\section*{How many valleys, and on which side of $k_{\mathrm F}\ell=1$?}

I have a data set for a model of hole-conducting crystalline GeTe. The values were made up for an exercise and rounded as measured data would be. The model has $g$ equivalent, isotropic, spin-degenerate valleys that share the hole density $n$ equally. The holes are degenerate, and each film has a single transport mean free path $\ell$. Films A and B have the same $n$ and the same valleys, but B is more disordered.

\begin{center}
\begin{tabular}{ll}
Hall coefficient, film A & $R_{\mathrm H}=7.80\pm0.20\ \mathrm{mm^3/C}$\\
Radius of one Fermi pocket, film A & $k_{\mathrm F}=1.81\pm0.03\ \mathrm{nm^{-1}}$\\
Conductivity, film A & $\sigma_A=4200\pm80\ \mathrm{S/cm}$\\
Conductivity, film B & $\sigma_B=650\pm13\ \mathrm{S/cm}$
\end{tabular}
\end{center}

The errors are independent standard uncertainties. The radius comes from a momentum-resolved photoemission map that covered one pocket, so I can't simply count the pockets.

I want $g$, the mean free paths, and the position of film B relative to the Ioffe--Regel conductivity, meaning the value of $\sigma$ at which $k_{\mathrm F}\ell=1$. With a one-valley formula I get $k_{\mathrm F}\ell=2.75$ for film B. Can I trust that?

\section*{Answer}

No, not until you know $g$. The Hall coefficient and the pocket radius together determine it. Because $g$ must be an integer, its error can then be removed from the rest of the analysis, and that is what settles film B.

\subsection*{What the data measure}

Let $e>0$ be the elementary charge. Counting two spin states in each of $g$ Fermi spheres gives
\begin{equation}
n=\frac{2g}{(2\pi)^3}\int_0^{k_{\mathrm F}}4\pi k^2\,dk=\frac{g\,k_{\mathrm F}^3}{3\pi^2}.
\end{equation}

For the conductivity, use the Boltzmann equation with relaxation time $\tau=\ell/v$, where $v$ is the speed at the Fermi surface. With the electric field along $z$, integrate over the Fermi spheres:
\begin{equation}
\sigma=\frac{2g\,e^2}{(2\pi)^3}\int\frac{k_{\mathrm F}^2\,d\Omega}{\hbar v}\,\tau v^2\cos^2\theta
=\frac{g\,e^2k_{\mathrm F}^2\ell}{3\pi^2\hbar}
=\frac{n e^2\ell}{\hbar k_{\mathrm F}}.
\end{equation}
The speed cancels, so you don't need an effective mass.

The mobility is $\mu=\sigma/(ne)$. In a magnetic field the current density of these identical valleys obeys $\mathbf j=\sigma\mathbf E+\mu\,\mathbf j\times\mathbf B$. Put $\mathbf B$ along $z$ and $\mathbf j$ along $x$. The transverse field is then $E_y=\mu B j_x/\sigma$, and
\begin{equation}
R_{\mathrm H}=\frac{E_y}{j_xB}=\frac{\mu}{\sigma}=\frac{1}{ne}.
\end{equation}
The Hall coefficient therefore gives the total density, whatever $g$ is. Here $n=0.800\ \mathrm{nm^{-3}}$, where $1\ \mathrm{nm^{-3}}=10^{21}\ \mathrm{cm^{-3}}$.

Now set $k_{\mathrm F}\ell=1$ in the conductivity and eliminate $k_{\mathrm F}$ with the density:
\begin{equation}
\sigma_{\mathrm{IR}}=\frac{e^2}{\hbar}\,\frac{g^{2/3}n^{1/3}}{(3\pi^2)^{2/3}},
\qquad
\frac{\sigma}{\sigma_{\mathrm{IR}}}=k_{\mathrm F}\ell .
\end{equation}
The Ioffe--Regel criterion takes this conductivity as the scale for the onset of strong localisation. It grows as $n^{1/3}$ at fixed $g$. The second relation turns each measured conductivity directly into a value of $k_{\mathrm F}\ell$.

\subsection*{How errors carry through}

Every quantity you want is a product of powers, $y=C\prod_i x_i^{a_i}$. To first order $\delta y/y=\sum_i a_i\,\delta x_i/x_i$. Square this and average; for independent errors the cross terms vanish, leaving
\begin{equation}
\left(\frac{u_y}{y}\right)^2=\sum_i a_i^2\left(\frac{u_i}{x_i}\right)^2 .
\end{equation}
All you need from each formula is its exponents.

\subsection*{Step 1: the valley number}

Treat $g$ as a continuous unknown for the moment and call its estimate $\hat g$:
\begin{equation}
\hat g=\frac{3\pi^2}{e R_{\mathrm H}k_{\mathrm F}^3},
\qquad
\left(\frac{u_{\hat g}}{\hat g}\right)^2=\left(\frac{u_R}{R_{\mathrm H}}\right)^2+9\left(\frac{u_k}{k_{\mathrm F}}\right)^2 .
\end{equation}
Your data give $\hat g=4.00\pm0.22$. The neighbouring integers 3 and 5 lie 4.5 and 4.5 standard deviations away, so I take $g=4$.

The radius contributes 5.0\% to the relative error and the Hall coefficient 2.6\%. If you wanted a firmer valley count, the radius would be the measurement to improve.

\subsection*{Step 2: the Ioffe--Regel conductivity}

Once $g=4$ is fixed, the measured radius is no longer needed. The remaining dependence is $\sigma_{\mathrm{IR}}\propto R_{\mathrm H}^{-1/3}$, so the relative error of the Hall coefficient is divided by three:
\begin{equation}
\sigma_{\mathrm{IR}}=595\pm5\ \mathrm{S/cm}.
\end{equation}

Compare this with what you'd get without using the integer. Inserting the measured radius gives $\sigma_{\mathrm{IR}}=ne^2/(\hbar k_{\mathrm F}^2)$, whose exponents are $-1$ for $R_{\mathrm H}$ and $-2$ for $k_{\mathrm F}$. The result is $595\pm25\ \mathrm{S/cm}$, with a much wider error.

\subsection*{Step 3: the two films}

Divide each conductivity by $\sigma_{\mathrm{IR}}$ to get $k_{\mathrm F}\ell$. For the length itself, use $k_{\mathrm F}=(3\pi^2n/4)^{1/3}=1.81\ \mathrm{nm^{-1}}$, which gives
\begin{equation}
k_{\mathrm F}\ell\propto\sigma R_{\mathrm H}^{1/3},
\qquad
\ell=\frac{\hbar k_{\mathrm F}\sigma}{ne^2}\propto\sigma R_{\mathrm H}^{2/3}.
\end{equation}
With these exponents in the error formula:

\begin{center}
\begin{tabular}{lcc}
Film & $k_{\mathrm F}\ell$ & $\ell$ (nm)\\
\hline
A & $7.06\pm0.15$ & $3.90\pm0.10$\\
B & $1.092\pm0.024$ & $0.604\pm0.016$
\end{tabular}
\end{center}

The two rows share the error of $R_{\mathrm H}$, so don't combine their errors as if they were independent. In the ratio $\ell_A/\ell_B=\sigma_A/\sigma_B$ that shared error cancels, leaving $6.46\pm0.18$.

\subsection*{So where is film B?}

It lies above the Ioffe--Regel conductivity, by 3.9 standard deviations. Without the integer constraint you'd have found $k_{\mathrm F}\ell=1.09\pm0.05$, which is 1.8 standard deviations above one. The central value hardly moves; the gain comes from the smaller error.

Your one-valley estimate was too large by the factor $4^{2/3}=2.52$. At fixed $n$, four valleys raise $\sigma_{\mathrm{IR}}$ by that factor, so the same conductivity corresponds to a smaller $k_{\mathrm F}\ell$.

$k_{\mathrm F}\ell$ for film B is plotted here against the valley number $g$, with $\sigma_B=650\ \mathrm{S/cm}$ and $R_{\mathrm H}=7.80\ \mathrm{mm^3/C}$ held fixed. It falls as $g^{-2/3}$ and passes through one between $g=4$ and $g=5$. A fifth valley would give 0.94 and put the film on the other side.

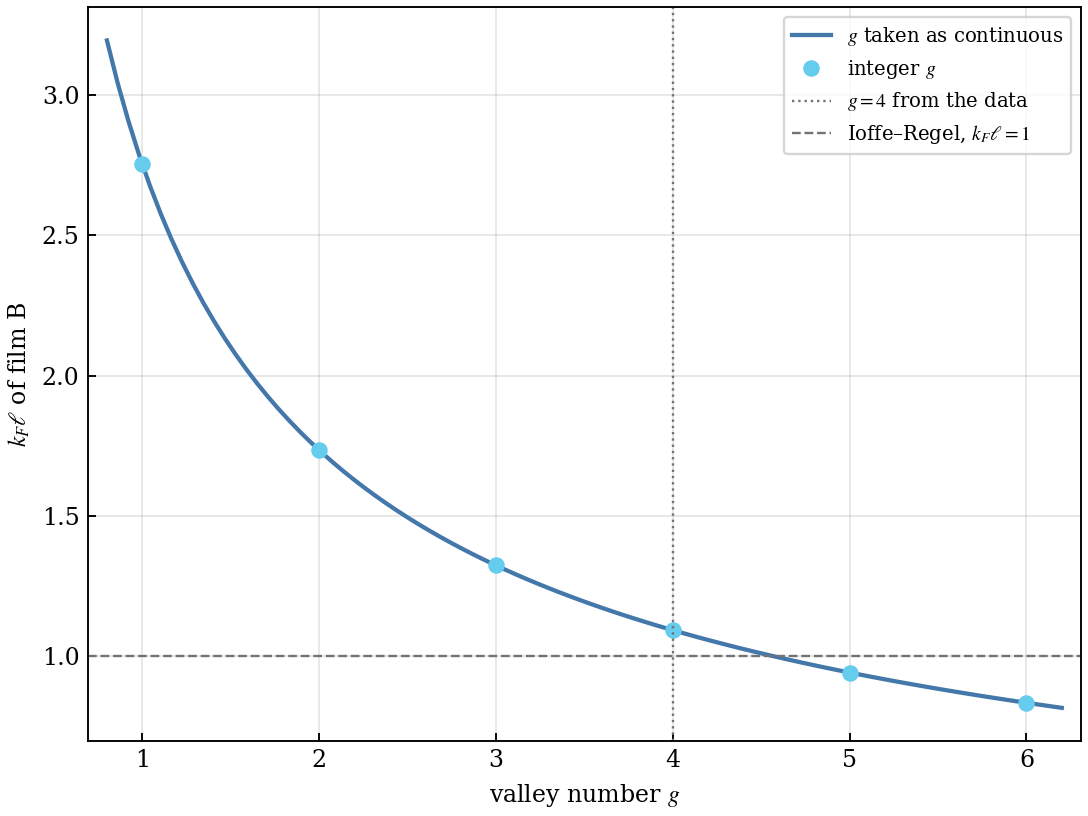

This conclusion rests on equal, isotropic valleys, on the same density in both films, and on using the Boltzmann conductivity down to $k_{\mathrm F}\ell=1$. It places film B relative to the scale set by the criterion; it doesn't independently prove that localisation begins there.

If you want to pin film B down further, remeasure its conductivity. With $g=4$ fixed, $\sigma_B$ contributes 2.0\% to the relative error of $k_{\mathrm F}\ell$, against 0.85\% from the Hall coefficient.